# The Loomis–Whitney lower bound on communication

**Model.** The product $Z=XY$, with $Z_{ij}=\sum_k X_{ik}Y_{kj}$, is computed classically: each term $X_{ik}Y_{kj}$ is formed once and added to a partial sum of $Z_{ij}$. This *multiply-add* is labelled by the lattice point $(i,j,k)$. The order of the operations is free. Partial sums of the same element may be added together; none is discarded.

A *word* holds one matrix element or one partial sum. A processor has a memory of $M$ words, which must contain both factors and the partial sum during a multiply-add. $W$ counts the words transferred into or out of this memory, whether the partner is another processor or main memory. A *message* carries at most $M$ words.

## Problem 1. The geometric inequality

A finite set $V$ of multiply-adds touches $A$ elements of $X$, $B$ elements of $Y$ and $C$ elements of $Z$. Bound its size $|V|$, first by the product $ABC$ and then by the sum $A+B+C$.

**Solution.** $A$, $B$ and $C$ are the sizes of the projections of $V$ on the $(i,k)$, $(k,j)$ and $(i,j)$ planes. Let $V_k$ be the slice at fixed $k$, containing $a_k$ distinct values of $i$ and $b_k$ distinct values of $j$. Then $\sum_k a_k=A$ and $\sum_k b_k=B$.

The slice lies in an $a_k\times b_k$ grid, so $|V_k|\le a_kb_k$. It projects one-to-one into the $(i,j)$ plane, so $|V_k|\le C$. The geometric mean of these bounds is $|V_k|\le\sqrt{Ca_kb_k}$. Sum over $k$ and use the Cauchy–Schwarz inequality:

$$|V|\le\sqrt C\sum_k\sqrt{a_kb_k}\le\sqrt{ABC}.\tag{1}$$

This is the Loomis–Whitney inequality. A box with edges $l_1,l_2,l_3$ gives equality, since $ABC=(l_1l_2l_3)^2$.

The inequality of arithmetic and geometric means (AM–GM) turns (1) into

$$|V|\le\left(\frac{A+B+C}{3}\right)^{3/2},\tag{2}$$

with equality for a cube.

## Problem 2. Limited memory

A processor performs $F$ multiply-adds. Bound $W$ from below. Then bound words and messages for $n\times n$ matrices on $p$ processors.

**Solution.** List the transfers word by word and cut the run into segments of $M$ transfers; the last may have fewer. There are at most $W/M+1$ segments. Within one segment:

- An element of $X$ that is used was present at the start (at most $M$ words) or came in (at most $M$ words). Hence $A\le2M$, and likewise $B\le2M$.
- An element of $Z$ that is touched has a partial sum that is present at the end or went out. Hence $C\le2M$.

By (1), a segment contains at most $(2M)^{3/2}$ multiply-adds. Therefore $F\le(W/M+1)(2M)^{3/2}$, or

$$W\ge\frac{F}{2\sqrt2\,\sqrt M}-M.\tag{3}$$

Each projection was bounded separately, so (3) holds for rectangular matrices, for any subset of the multiply-adds, and when $X$ and $Y$ share storage.

The square product has $n^3$ multiply-adds, so some processor has $F\ge n^3/p$. Its word count $W$ and message count $L$ obey

$$\boxed{W\ge\frac{n^3}{2\sqrt2\,p\sqrt M}-M,\qquad L\ge\frac WM\ge\frac{n^3}{2\sqrt2\,p\,M^{3/2}}-1.}\tag{4}$$

If the memory is a fixed multiple of a processor's share of one matrix, $M=\mu n^2/p$, the word bound is $n^2/(2\sqrt{2\mu p})-\mu n^2/p$. At fixed $\mu$ and large $p$ it is of order $n^2/\sqrt p$.

## Problem 3. Unlimited memory

One copy of $X$ and $Y$ starts evenly spread, and $Z$ ends evenly spread: each processor owns $n^2/p$ elements of each matrix. Find a bound that does not contain $M$, and show that its order can be reached.

**Solution.** Take a processor with $F\ge n^3/p$ and apply (2) to its whole run:

$$A+B+C\ge3F^{2/3}\ge\frac{3n^2}{p^{2/3}}.$$

It must receive every factor that it uses and does not own, at least $A+B-2n^2/p$ words. It must send a partial sum for every element of $Z$ that it touches and does not own, at least $C-n^2/p$ words. Adding,

$$\boxed{W\ge\frac{3n^2}{p^{2/3}}-\frac{3n^2}{p}.}\tag{5}$$

For $p\ge8$ we have $1-p^{-1/3}\ge1/2$, so $W\ge\tfrac32\,n^2/p^{2/3}$. Dividing (5) by the mean work $n^3/p$ gives $3(p^{1/3}-1)/n$ words per multiply-add. At fixed $n$ this grows with $p$, whatever the memory.

To reach the order, let $p=s^3$ with $s^2$ dividing $n$. Give each processor a cube of edge $n/s$ in $(i,j,k)$ space, and enough memory for its three blocks and incoming words. Each block is common to $s$ processors, and each of them owns a share of $n^2/s^3$ words.

For the $X$ block a processor sends its share to the $s-1$ others and receives their shares; the same holds for $Y$. For the $Z$ block it sends $s-1$ shares of partial sums to their owners and receives $s-1$ contributions to its own share. Thus

$$W=\frac{6(s-1)n^2}{s^3},$$

which is twice the right side of (5).

## Problem 4. The best constant for a cache

The memory is now a cache, with these added premises:

- It starts empty, the result ends in main memory, and the schedule decides what it holds.
- Partial sums are updated in place and are not merged. Each enters by a load or is created as zero, and each leaves by a store.

For separate arrays $X$ and $Y$, improve (3) and compare with a tiled schedule.

**Solution.** Call a load or a creation an *arrival*. Every creation is followed by a store of its own, so there are at most $W$ arrivals. Cut the run into at most $W/T+1$ segments of at most $T$ arrivals.

A word touched in a segment was present at its start or arrived during it. The three arrays are separate, so $A+B+C\le M+T$. By (2),

$$F\le\left(\frac WT+1\right)\left(\frac{M+T}{3}\right)^{3/2},\qquad W\ge TF\left(\frac{3}{M+T}\right)^{3/2}-T.$$

The coefficient of $F$ is largest where $1/T=3/[2(M+T)]$, that is at $T=2M$. Then

$$W\ge\frac{2F}{\sqrt M}-2M.\tag{6}$$

For the tiled schedule let $Z$ be $m\times n$ and let $k$ take $K$ values, so $F=mnK$. Keep a $b\times b$ tile of $Z$ in the cache. For each $k$, load $b$ elements of $X$ and $b$ of $Y$ and update the tile; store it at the end. This needs $b^2+2b\le M$, so take

$$b=\lfloor\sqrt{M+1}\rfloor-1.$$

If $b$ divides $m$ and $n$,

$$W=\frac{mn}{b^2}\,(2bK+b^2)=\frac{2F}{b}+mn.$$

The ratio to $2F/\sqrt M$ is $\sqrt M/b+\tfrac12\sqrt M/K$. It tends to 1 as $M\to\infty$ and $K/\sqrt M\to\infty$, so the coefficient of $F/\sqrt M$ in (6) cannot be raised.

## Problem 5. The overlap matrix

The $N_G\times N_b$ array $\Psi$ holds the coefficients of $N_b$ bands in $N_G$ orthonormal plane waves. The overlap matrix is

$$S_{ij}=\sum_G\Psi_{Gi}^*\Psi_{Gj}.$$

It is Hermitian, so the elements with $i\ge j$ are computed. Conjugation is part of the multiply-add. Under the two cache premises of Problem 4, bound the traffic for one cache and for $p$ private caches. Count the traffic of square tiles.

**Solution.** One word of $\Psi$ can serve as left and as right factor, so the premise of separate arrays behind (6) does not hold. Count the multiply-adds with $i>j$, whose number is

$$F=\tfrac12N_GN_b(N_b-1).$$

Let a set $V$ of them touch $D$ words of $\Psi$ and $C$ elements of $S$. Add to each point $(i,j,G)$ its mirror image $(j,i,G)$. The doubled set has $2|V|$ members and projections of sizes $D$, $D$ and $2C$. Apply (1), and then AM–GM to the three numbers $D/2$, $D/2$, $C$:

$$|V|\le D\sqrt{C/2}\le\sqrt2\left(\frac{D+C}{3}\right)^{3/2}.\tag{7}$$

A segment of $2M$ arrivals has $D+C\le3M$, hence at most $\sqrt{2}M^{3/2}$ of these multiply-adds. From $F\le[W/(2M)+1]\sqrt{2}M^{3/2}$,

$$W\ge\frac{\sqrt{2}F}{\sqrt M}-2M=\frac{N_GN_b(N_b-1)}{\sqrt{2M}}-2M.\tag{8}$$

The leading term is four times that of (3).

With $p$ private caches, some processor performs at least $F/p$ of the multiply-adds, and the segment argument applies to it. Its cache also starts empty and must store its results, so $W\ge D+C$ for its whole run. With (7),

$$W\ge\max\left\{\frac{\sqrt{2}F}{p\sqrt M}-2M,\;\;3\left(\frac{F}{\sqrt2\,p}\right)^{2/3}\right\}.\tag{9}$$

For square tiles on one processor, split the bands into $q=\lceil N_b/b\rceil$ groups of at most $b$, with $b$ from Problem 4. Each group is loaded for $q-1$ off-diagonal tiles and for one diagonal tile. Each computed element of $S$ is stored once. Hence

$$W_{\rm tile}=qN_GN_b+\tfrac12N_b(N_b+1).\tag{10}$$

For $1\ll\sqrt M\ll N_b,N_G$ the leading term is $N_GN_b^2/\sqrt M$, which is $\sqrt2$ times that of (8).

## Problem 6. Cache traffic for 10000 bands of Ge

A model Ge supercell has $N_b$ = 10000 doubly occupied bands at one wave vector. Assume 4 valence electrons per atom, a volume of 23 Å³ per atom and a plane-wave cutoff $E_c$ = 250 eV. A word is one complex number of $w$ = 16 bytes.

The model processor has an assumed arithmetic rate $P$ = 1.0 × 10¹² real operations per second and an assumed bandwidth $\beta$ = 2.0 × 10¹⁰ bytes per second between cache and main memory. Assume cache sizes of 2048, 65536 or 2097152 words.

(a) Find the size of the calculation.
(b) Bound the traffic and compare it with square tiles.
(c) Find the cache size below which transfers must take longer than arithmetic.
(d) Bound the traffic for $p$ = 10000 processors, each with the largest cache.

**Solution.** All results belong to this model.

(a) The cell has 5000 atoms and a volume $\Omega$ = 115 nm³. Take $N_G$ as the volume of the cutoff sphere divided by the reciprocal-space volume $(2\pi)^3/\Omega$ per plane wave:

$$N_G=\frac{\Omega k_c^3}{6\pi^2},\qquad k_c=\frac{\sqrt{2m_eE_c}}{\hbar},$$

where $m_e$ is the electron mass. This gives $k_c$ = 8.10 Å⁻¹ and $N_G$ = 1.03 × 10⁶. The array $\Psi$ occupies 1.03 × 10¹⁰ words, or 1.65 × 10¹¹ bytes, and $F$ = 5.16 × 10¹³.

A complex multiply-add takes four real multiplications and four real additions. Including the diagonal of $S$, the arithmetic time is $t_a=4N_GN_b(N_b+1)/P$ = 413 s.

(b) Moving $W$ words takes a time $wW/\beta$. Equations (3), (8) and (10) give:

| Cache size $M$ (words) | 2048 | 65536 | 2097152 |
|---|---|---|---|
| General bound (3) (words) | 4.03 × 10¹¹ | 7.13 × 10¹⁰ | 1.26 × 10¹⁰ |
| Overlap bound (8) (words) | 1.61 × 10¹² | 2.85 × 10¹¹ | 5.04 × 10¹⁰ |
| Bound (8) divided by the size of $\Psi$ | 156 | 27.6 | 4.88 |
| Message bound, (8) divided by $M$ | 7.87 × 10⁸ | 4.35 × 10⁶ | 2.40 × 10⁴ |
| Tile edge $b$ | 44 | 255 | 1447 |
| Band groups $q$ | 228 | 40 | 7 |
| Tiled traffic (10) (words) | 2.35 × 10¹² | 4.13 × 10¹¹ | 7.23 × 10¹⁰ |
| Ratio of (10) to (8) | 1.46 | 1.45 | 1.43 |
| Transfer time from (8) (s) | 1290 | 228 | 40.3 |
| Transfer time of tiles (s) | 1880 | 330 | 57.8 |

For all three caches the bound exceeds the cost of reading $\Psi$ once and writing the computed triangle of $S$ once. Square tiles lie within a factor 3/2 of the bound, so no reordering under these premises reduces their traffic by that factor.

(c) Keep the leading term of (8) and the arithmetic of the $F$ off-diagonal multiply-adds. The two times are equal when

$$\frac{w}{\beta}\,\frac{\sqrt{2}F}{\sqrt{M_c}}=\frac{8F}{P},\qquad M_c=\frac12\left(\frac{wP}{4\beta}\right)^2.$$

$F$ cancels, so at this order the threshold is independent of the band count and the cutoff. Here $M_c$ = 20000 words, or 3.20 × 10⁵ bytes.

The smallest cache lies below $M_c$: every schedule spends at least 3.12 times as long on transfers as on arithmetic. The other two lie above it, and for both the transfer time of square tiles is shorter than $t_a$.

Compared with the arithmetic time $t_a$ = 413 s, which does not depend on the cache, the transfer times $wW/\beta$ from (3), (8) and (10) fall roughly as $M^{-1/2}$; they are plotted for $N_b$ = 10000 bands at fixed $N_G$, $P$ and $\beta$. The overlap bound lies about four times above the general bound and crosses $t_a$ at $M_c$, so to the left of this point transfers take longer than arithmetic in every schedule. Square tiles lie higher by a further factor of about $\sqrt2$, with steps because $q$ is an integer, and drop below $t_a$ only near $2M_c$.

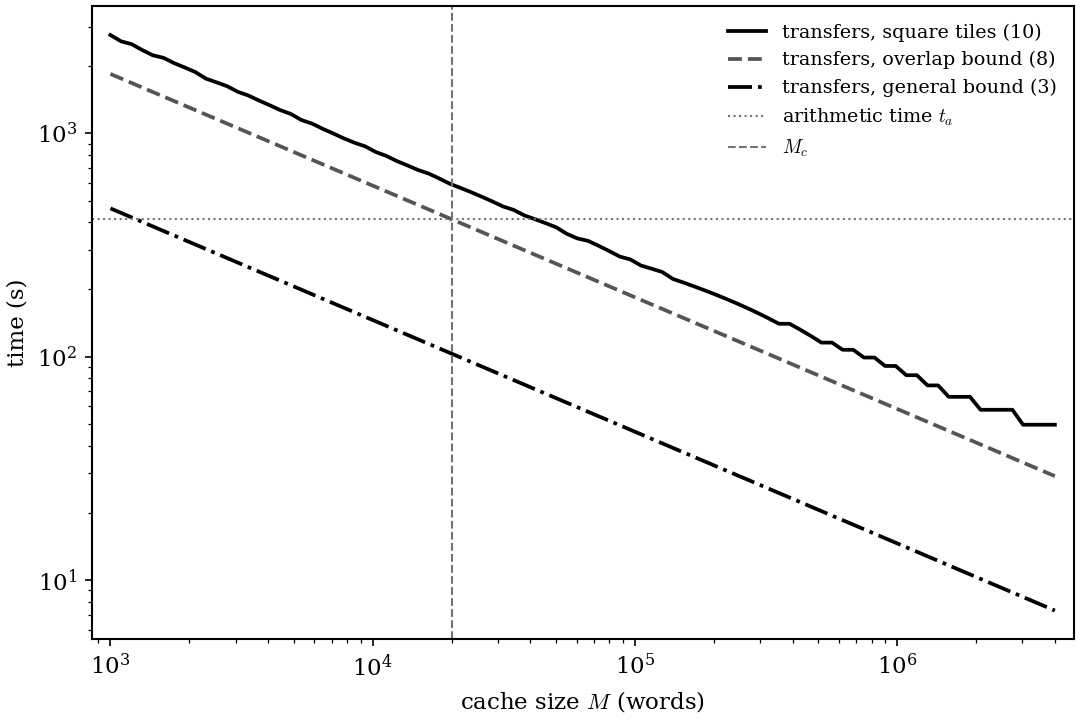

(d) The first entry of (9) is 8.45 × 10⁵ words and the second is 7.11 × 10⁶ words. The memory-independent entry is the larger. Some processor therefore moves at least 1.14 × 10⁸ bytes, and enlarging the caches cannot bring its traffic below this value.